Eight exact, noise-free Matsubara values of a Green's function ($\beta=10$ eV$^{-1}$) are continued to the spectrum $A_\eta$, broadened by a Lorentzian of half-width $\eta$. The model has two semicircular bands. Every causal fit corresponds to one analytic function $\theta_9$ with $|\theta_9|\le1$ in the upper half-plane; the simple formula sets $\theta_9=0$. Colours show its error. Above the dashed line, no causal fit errs by more than 10 %.

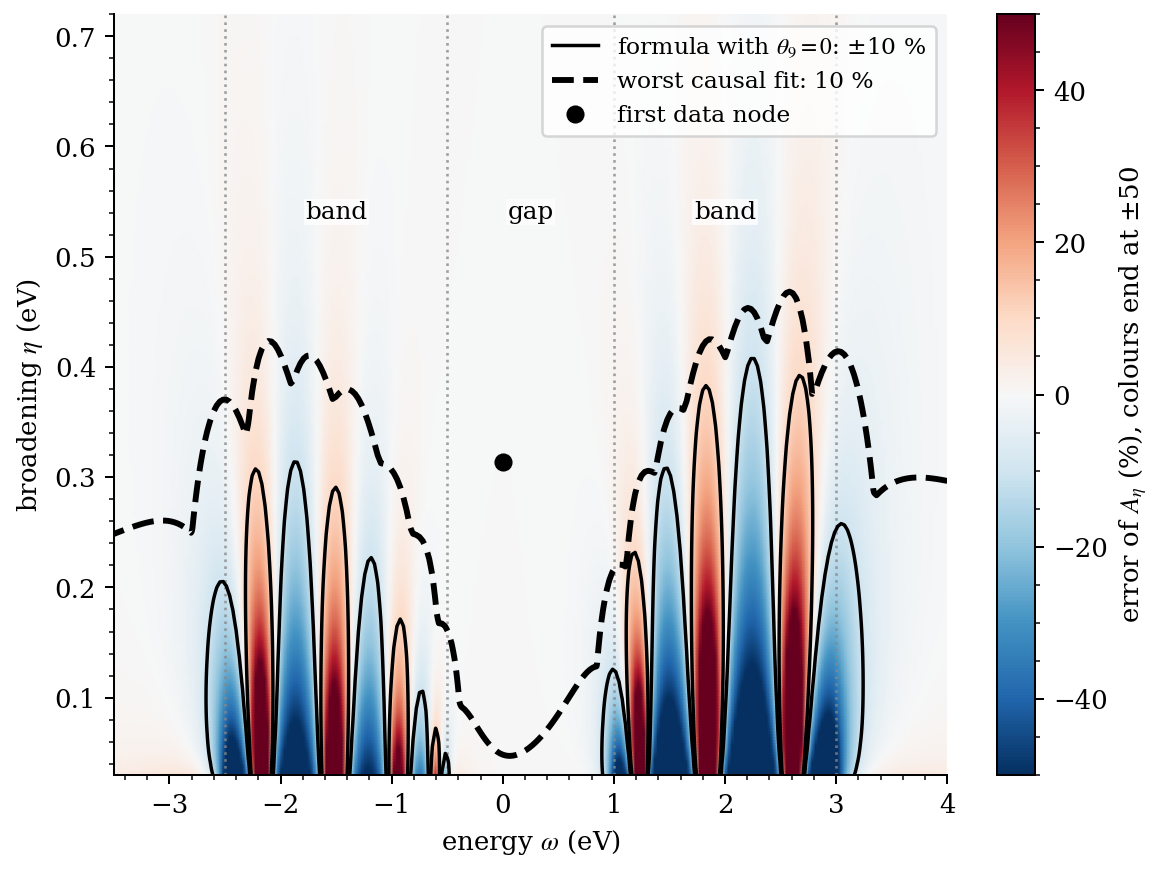

**1. From which broadening is the formula good to 10 % at every energy drawn?**

The tallest solid loop decides. It belongs to a blue lobe in the upper band and closes near $\eta=0.41$ eV. Inside the gap, away from its edges, the formula holds down to the bottom of the map, 0.03 eV.

**2. Is the first Matsubara energy, the black dot, a fair resolution limit for causal fits?**

Compare its height with the dashed line. In mid-band the line runs above the dot, so the limit is too optimistic. In the gap, read the line's minimum: the dot is more than six times higher. Nearness to the nodes and the absence of spectral weight both help there; this map alone cannot separate them.

**3. At $\eta=0.1$ eV a pale strip separates the lobes near $-1.9$ and $-1.5$ eV. Do the data fix the spectrum there?**

No. The error changes sign between blue and red, so it must vanish somewhere. The strip lies far below the dashed line: other causal fits to the same data miss by more than 10 %.

**4. Why does modest extra broadening rescue the formula?**

Raising $\eta$ by $\delta$ damps a ripple of period $\lambda$ in the spectrum by $e^{-2\pi\delta/\lambda}$. The two strongest red lobes in the upper band are about 0.8 eV apart. From $\eta=0.20$ to 0.37 eV this predicts a reduction by $e^{2\pi\times0.17/0.8}\approx3.8$. At 2.12 eV the relative error falls from 24 % to 7.8 %, a factor of 3.1. The exact spectrum, its denominator, also falls, by 14 %, so the ripple itself shrinks by $3.1/0.86\approx3.6$, close to the prediction.